# Regrowth of oxide when the flux activator runs out

A film of flux on a solder cap holds a finite amount of activator, which is consumed as it dissolves the oxide that keeps forming on the cap. From a two-variable model of this competition we derive the time $t_0$ on which exhaustion is centred, the oxide thickness at that time, and the width of the change to unopposed oxide growth.

## 1. Premises and notation

Let $h(t)$ be the oxide volume per unit area of the cap, that is, its mean thickness. Let $a(t)$ be the amount of unreacted activator per unit area, in mol/m². A prime denotes a derivative with respect to the time $t$. The model has five premises.

1. **Uniform, isothermal film.** From $t=0$ on, the temperature is constant. Oxide and flux are laterally uniform, and the flux is well mixed across its constant thickness $L$.
2. **Constant oxidation rate.** Oxidation adds thickness at a rate $J>0$ that depends on neither $h$ nor $a$. Growth with $h'=J$ is called *bare growth*.
3. **Bilinear removal.** The activator removes thickness at the rate $kah$, with a constant $k>0$ in m²/(mol s). The reaction is irreversible, and its products affect neither rate.
4. **Closed reserve.** Dissolving a unit volume of oxide consumes an amount $n$ of activator. If one mole of oxide has the volume $\Omega$ and reacts with $\nu$ moles of activator, then $n=\nu/\Omega$. Activator is neither supplied nor lost by another route.
5. **Initial excess.** The initial values are $h(0)=h_0\ge 0$ and $a(0)=a_0>nh_0$, so the film starts with more activator than the initial oxide can consume.

Premises 1 to 4 give

$$
h'=J-kah,\qquad a'=-nkah. \tag{1}
$$

The right-hand sides are polynomials in $h$ and $a$, so the Picard–Lindelöf theorem makes the solution unique for given initial values. The second equation integrates to

$$
a(t)=a_0\exp\left(-nk\int_0^t h(t_1)\,dt_1\right),
$$

which is positive at every finite time. The thickness cannot pass downward through zero, because $h'=J>0$ wherever $h=0$. Hence $a>0$ and $h>0$ for $t>0$. Since $a$ has no zero, the time of exhaustion has to be defined by some other property of the solution.

## 2. The balance law and the time $t_0$

Multiply the first of equations (1) by $n$ and subtract it from the second. The reaction terms cancel:

$$
(a-nh)'=-nJ.
$$

Integration from the initial state gives $a-nh=a_0-nh_0-nJt$. The right-hand side vanishes at

$$
t_0=\frac{a_0/n-h_0}{J}, \tag{2}
$$

which is positive by premise 5. In terms of $t_0$ the balance law reads

$$
h=J(t-t_0)+\frac{a}{n}. \tag{3}
$$

The quantity $a/n$ is the oxide thickness that the remaining activator could still dissolve. By (3) it exceeds the thickness actually present before $t_0$, equals it at $t_0$, and falls short of it afterwards. The time $t_0$ is fixed by stoichiometry and the oxidation rate; the rate constant $k$ does not enter it.

## 3. Natural scales

Introduce a time scale $\tau$ and a thickness scale $\ell$, still to be chosen, and set

$$
s=\frac{t-t_0}{\tau},\qquad y=\frac{h}{\ell},\qquad z=\frac{a}{n\ell}.
$$

A dot denotes a derivative with respect to $s$. The balance law (3) and the second of equations (1) become

$$
y=\frac{J\tau}{\ell}\,s+z,\qquad \dot z=-(kn\ell\tau)\,yz.
$$

Both coefficients equal 1 if $\ell=J\tau$ and $kn\ell\tau=1$. Inserting the first condition into the second gives $knJ\tau^2=1$, so

$$
\tau=\frac{1}{\sqrt{knJ}},\qquad \ell=\sqrt{\frac{J}{kn}}. \tag{4}
$$

With these scales the equations contain no parameter:

$$
y=z+s,\qquad \dot z=-yz=-z(z+s),\qquad \dot y=1-yz. \tag{5}
$$

The initial values are $y_0=h_0/\ell$ and $z_0=a_0/(n\ell)$. They are taken at $s=-\sigma$, where

$$
\sigma=\frac{t_0}{\tau}=\frac{a_0/n-h_0}{\ell}=z_0-y_0>0. \tag{6}
$$

Thus $\sigma$ measures the initial excess of activator in units of $\ell$.

## 4. Solution for any reserve

The equation for $z$ in (5) is a Bernoulli equation. Because $z>0$, we may put $w=1/z$, and then

$$
\dot w=-\frac{\dot z}{z^2}=\frac{z+s}{z}=1+sw. \tag{7}
$$

This equation is linear. Multiplication by the integrating factor $e^{-s^2/2}$ turns it into

$$
\frac{d}{ds}\left(w\,e^{-s^2/2}\right)=e^{-s^2/2}.
$$

Define the Gaussian integral

$$
G(s)=\int_{-\infty}^{s}e^{-u^2/2}\,du=\sqrt{\frac{\pi}{2}}\;\operatorname{erfc}\left(-\frac{s}{\sqrt2}\right).
$$

It increases with $s$, with $G(0)=\sqrt{\pi/2}$ and $G(\infty)=\sqrt{2\pi}$. Integrating from $-\sigma$, where $w=1/z_0$, to $s$ gives

$$
w\,e^{-s^2/2}=\frac{e^{-\sigma^2/2}}{z_0}+G(s)-G(-\sigma).
$$

Taking the reciprocal and using $y=z+s$, we obtain

$$
z(s)=\frac{e^{-s^2/2}}{G(s)+D},\qquad y(s)=s+z(s), \tag{8}
$$

where the initial state enters through the single constant

$$
D=\frac{e^{-\sigma^2/2}}{z_0}-G(-\sigma). \tag{9}
$$

The denominator in (8) equals the positive number $e^{-\sigma^2/2}/z_0$ at the start and increases afterwards. The solution therefore exists for all $t\ge0$.

As $s\to\infty$ the denominator tends to $\sqrt{2\pi}+D$, so the activator decays as a Gaussian in time. The product $yz$ then tends to zero, and (5) and (3) give

$$
h'\to J,\qquad h-J(t-t_0)\to0.
$$

At late times the cap thus carries the oxide that it would have had if it had been clean at $t_0$ and had grown bare from then on. Since $a>0$, the thickness approaches this straight line from above.

## 5. The limit of a large reserve

We now bound $D$. In the integral for $G(-\sigma)$, change $u$ to $-u$ and use $u/\sigma>1$ inside the range of integration:

$$
0<G(-\sigma)=\int_\sigma^\infty e^{-u^2/2}\,du<\int_\sigma^\infty\frac{u}{\sigma}\,e^{-u^2/2}\,du=\frac{e^{-\sigma^2/2}}{\sigma}.
$$

The first term of (9) is also positive. It does not exceed $e^{-\sigma^2/2}/\sigma$, because $z_0=\sigma+y_0\ge\sigma$. The difference of two positive numbers that do not exceed a common bound is smaller in magnitude than that bound, so

$$
|D|<\frac{e^{-\sigma^2/2}}{\sigma}. \tag{10}
$$

A *large reserve* means $\sigma\gg1$, that is, $a_0/n-h_0\gg\ell$. The corresponding limit is $a_0\to\infty$ at fixed $J$, $k$, $n$, $h_0$ and $s$. In it $D\to0$, and (8) becomes

$$
z_\infty(s)=\frac{e^{-s^2/2}}{G(s)},\qquad y_\infty(s)=s+z_\infty(s). \tag{11}
$$

These functions keep no trace of $a_0$ or $h_0$, which now act through the origin $t_0$ of the scaled time alone. Dividing (11) by (8) gives $z_\infty/z-1=D/G(s)$, a deviation whose magnitude does not increase with time.

At $t=t_0$ we have $s=0$ and $y=z$, so (8) yields

$$
h(t_0)=\frac{\ell}{\sqrt{\pi/2}+D}.
$$

For a large reserve this tends to

$$
h_*=\sqrt{\frac{2}{\pi}}\;\ell=\sqrt{\frac{2J}{\pi kn}}. \tag{12}
$$

By (10), the error made in using (12) at finite $\sigma$ obeys

$$
\left|\frac{h_*}{h(t_0)}-1\right|=\sqrt{\frac{2}{\pi}}\,|D|<\sqrt{\frac{2}{\pi}}\;\frac{e^{-\sigma^2/2}}{\sigma}. \tag{13}
$$

In the same limit the activator left at $t_0$ is $nh_*$, and the growth rate follows from (5) as $h'(t_0)=J(1-2/\pi)$.

## 6. Centre and width of the change

In this section $y$, $z$ and $w=1/z$ denote the limiting functions (11), which satisfy (5) and (7) for all real $s$. We follow the change through the net growth rate as a fraction of the bare rate,

$$
v=\frac{h'}{J}=\dot y=1-yz.
$$

### The fraction lies between 0 and 1

In $w=e^{s^2/2}G(s)$, substitute $u=s-x$ in the integral for $G$. The exponent becomes $s^2/2-(s-x)^2/2=sx-x^2/2$, so

$$
w(s)=\int_0^\infty e^{sx-x^2/2}\,dx.
$$

The integrand divided by $w$ is a probability density on $x\ge0$; angle brackets denote averages over it. Each derivative with respect to $s$ brings down a factor $x$, so $\dot w/w=\langle x\rangle$ and $\ddot w/w=\langle x^2\rangle$. Equation (7) also gives $\dot w/w=z+s=y$. Therefore

$$
y=\langle x\rangle,\qquad v=\frac{\ddot w}{w}-\left(\frac{\dot w}{w}\right)^2=\langle x^2\rangle-\langle x\rangle^2. \tag{14}
$$

The mean of a positive variable and the variance of a continuous distribution are both positive, so $y>0$ and $v>0$. Since $yz>0$, we also have $v<1$.

### The two ends

For $s<0$, substitute $\xi=|s|x$ in the integral of order $m$:

$$
\int_0^\infty x^m e^{-|s|x-x^2/2}\,dx=\frac{1}{|s|^{m+1}}\int_0^\infty \xi^m e^{-\xi-\xi^2/(2s^2)}\,d\xi.
$$

As $s\to-\infty$, the last integral tends to $m!$ by dominated convergence, with $\xi^me^{-\xi}$ as the dominating function. Hence $\langle x\rangle\sim1/|s|$ and $\langle x^2\rangle\sim2/s^2$, where $\sim$ means that the ratio of the two sides tends to 1. Equation (14) then gives

$$
y\sim\frac{1}{|s|},\qquad v\sim\frac{1}{s^2}\qquad(s\to-\infty). \tag{15}
$$

Thus $yz\to1$ on the early side: removal balances oxidation, and in the original variables

$$
h\sim\frac{J}{ka}\sim\frac{1}{kn\,(t_0-t)}.
$$

On the late side, the argument of Section 4 with $D=0$ shows that $1-v=yz$ tends to zero as $s$ times a Gaussian. The fraction $v$ therefore runs from 0 to 1.

### The rise is monotonic

Let $p=\dot v$. Differentiate $v=1-yz$ and use $\dot y=v$ and $\dot z=-yz=v-1$:

$$
p=-vz+y(1-v)=y-v(y+z). \tag{16}
$$

Differentiate once more, with $\dot y+\dot z=2v-1$:

$$
\dot p=v-p(y+z)-v(2v-1)=2v(1-v)-(y+z)\,p.
$$

With the positive factor $\mu(s)=\exp\int_0^s(y+z)\,du$, this becomes

$$
\frac{d}{ds}(\mu p)=2\mu v(1-v)>0,
$$

so $\mu p$ is strictly increasing. Suppose that $p(s_1)\le0$ at some $s_1$. Then $p<0$ for all $s<s_1$, and consequently $v(s)>v(s_1)>0$ for all those $s$. This contradicts $v\to0$ in (15). Hence $p>0$ everywhere, and $v$ rises strictly from 0 to 1.

### The centre

Because $p$ is positive and integrates to 1, it is a probability density, which tells how the rise of the growth rate is distributed over time. Integration by parts gives its mean:

$$
\int_{-\infty}^{\infty}s\,p\,ds=\Big[\,sv-y\,\Big]_{-\infty}^{\infty}.
$$

At the upper end, $sv-y=-syz-z$ tends to zero through the Gaussian factor in $z$. At the lower end, (15) gives $sv-y\sim-2/|s|$, which also tends to zero. The mean of $s$ is therefore zero. This is the sense in which exhaustion is centred at $t_0$: it is the mean time of the rise of $h'$ from 0 to $J$.

### The width

For each $f$ between 0 and 1, monotonicity gives a unique $s_f$ with $v(s_f)=f$. The function $v$ contains no parameter, so each $s_f$ is a pure number. Solving $1-y_\infty z_\infty=f$ numerically with (11) gives the following values.

| Fraction $f$ | $s_f$ | $h/\ell$ | $a/(n\ell)$ |
|---|---|---|---|
| 1/4 | −0.618 | 0.611 | 1.23 |
| 1/2 | 0.551 | 1.03 | 0.484 |
| 3/4 | 1.42 | 1.58 | 0.159 |

The half-way point comes after the mean time $t_0$, in agreement with $v(0)=1-2/\pi<1/2$. We define the width as the time in which the growth rate rises from $J/4$ to $3J/4$:

$$
\Delta t=\left(s_{3/4}-s_{1/4}\right)\tau=\frac{s_{3/4}-s_{1/4}}{\sqrt{knJ}}. \tag{17}
$$

The numerator is 2.03. Another pair of fractions changes this number and leaves the factor $1/\sqrt{knJ}$ as it is.

## 7. The thinnest oxide at finite reserve

Equation (16) was obtained from (5) alone, so it also holds for the finite-reserve solution (8). Wherever $v=0$, it gives $\ddot y=y>0$. Every stationary point of the thickness is therefore a strict minimum. There is at most one, since two minima would enclose a maximum.

If $ka_0h_0>J$, the thickness falls at first, while $h'\to J>0$ at late times. It then passes through one minimum, located by $yz=1$, and rises from there on. Regrowth begins at this minimum, while activator is still present.

## 8. Result

Under premises 1 to 5, and in the limit of a large reserve $a_0/n-h_0\gg\sqrt{J/(kn)}$, exhaustion is centred at $t_0$ of (2), the oxide thickness at that time is $h_*$ of (12), and the change to bare growth has the width (17). At finite reserve, (8) gives the whole history and (13) bounds the error of (12).

To express these results through the flux film, let $c=a/L$ be the activator concentration, with initial value $c_0$. Write the removal rate as $\kappa ch$, with $\kappa$ taken to be independent of $L$. Then $k=\kappa/L$ and $a_0=c_0L$, and with $n=\nu/\Omega$,

$$
t_0=\frac{c_0L\Omega/\nu-h_0}{J},\qquad
\tau=\sqrt{\frac{L\Omega}{\kappa\nu J}},\qquad
h_*=\sqrt{\frac{2JL\Omega}{\pi\kappa\nu}}. \tag{18}
$$

Raising the concentration at fixed film thickness postpones exhaustion and leaves $\tau$ and $h_*$ unchanged. Thickening the film at fixed concentration postpones exhaustion linearly in $L$ and increases both $\tau$ and $h_*$ as $\sqrt L$.

## 9. Illustration: thin dip flux on a copper pillar solder cap

Consider a model solder cap on a copper pillar, dipped in flux and then held at constant temperature. The cap carries a model oxide MO, which an acid HA dissolves by $\mathrm{MO}+2\,\mathrm{HA}\to\mathrm{MA_2}+\mathrm{H_2O}$. All the parameters below are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Flux film thickness $L$ | 2 µm |
| Initial activator concentration $c_0$ | 500 mol/m³ |
| Activator per mole of oxide $\nu$ | 2 |
| Molar volume of the oxide $\Omega$ | 20 cm³/mol |
| Initial oxide thickness $h_0$ | 3 nm |
| Oxidation rate $J$ | 0.1 nm/s |
| Removal constant $\kappa$ | 0.001 m³/(mol s) |

The film holds $a_0$ = 0.00100 mol/m² of activator, enough to dissolve $a_0/n$ = 10 nm of oxide. Equation (2) places the centre of exhaustion at $t_0$ = 70 s. With $k$ = 500 m²/(mol s), the scales (4) are $\tau$ = 14.1 s and $\ell$ = 1.41 nm, so that $\sigma$ = 4.95.

Equation (12) gives $h_*$ = 1.13 nm, and (13) bounds its relative error by 7.7 × 10⁻⁷. The growth rate reaches a quarter of the bare rate at 61.3 s and three quarters at 90.0 s, a width of $\Delta t$ = 28.8 s.

The ratio $ka_0h_0/J$ is 15, which exceeds 1, so the oxide first thins. The finite-reserve solution (8) gives the following history.

| Stage | $t$ (s) | $h$ (nm) | $a/a_0$ | $h'/J$ |
|---|---|---|---|---|
| Start | 0 | 3 | 1 | −14 |
| Thinnest oxide | 14.2 | 0.338 | 0.592 | 0 |
| $t_0-\tau$ | 55.9 | 0.743 | 0.216 | 0.199 |
| $t_0$ | 70 | 1.13 | 0.113 | 0.363 |
| $t_0+\tau$ | 84.1 | 1.82 | 0.0407 | 0.630 |
| $t_0+3\tau$ | 112 | 4.25 | 6.28 × 10⁻⁴ | 0.987 |

The model cap is cleanest at 14.2 s. At $t_0$ a fraction 0.113 of the activator is still unreacted, yet the oxide has already regrown to 3.34 times its minimum thickness. At $t_0+3\tau$ the thickness lies 0.0063 nm above the bare-growth line $J(t-t_0)$, and the oxide grows at 0.987 of the bare rate.

The plot below follows the thickness $h$ and the remaining activator, expressed as the thickness $a/n$ that it could still dissolve, for the assumed parameters of this section. The oxide thins from 3 nm to 0.338 nm and soon afterwards becomes indistinguishable from the large-reserve limit (11). It crosses the falling curve $a/n$ at $t_0$ = 70 s and then approaches the bare-growth line $J(t-t_0)$ from above.

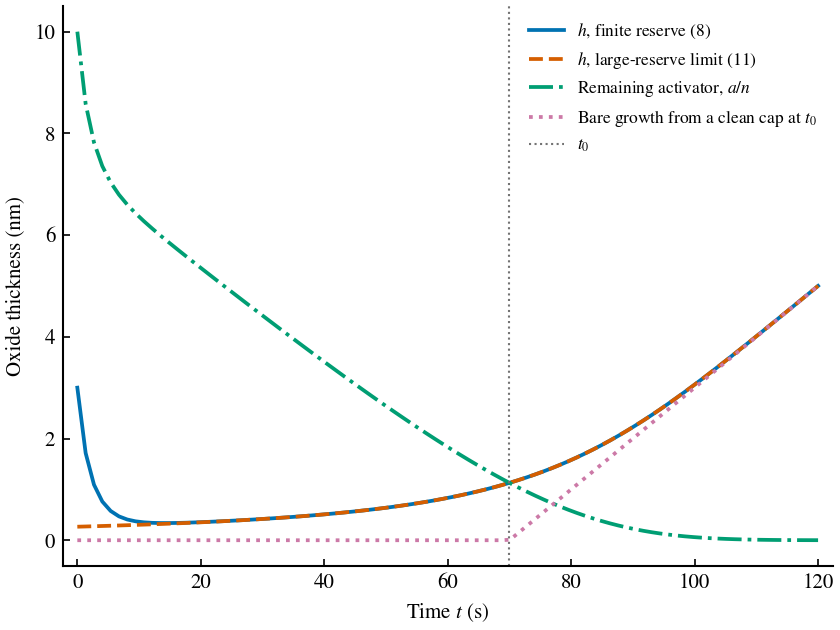

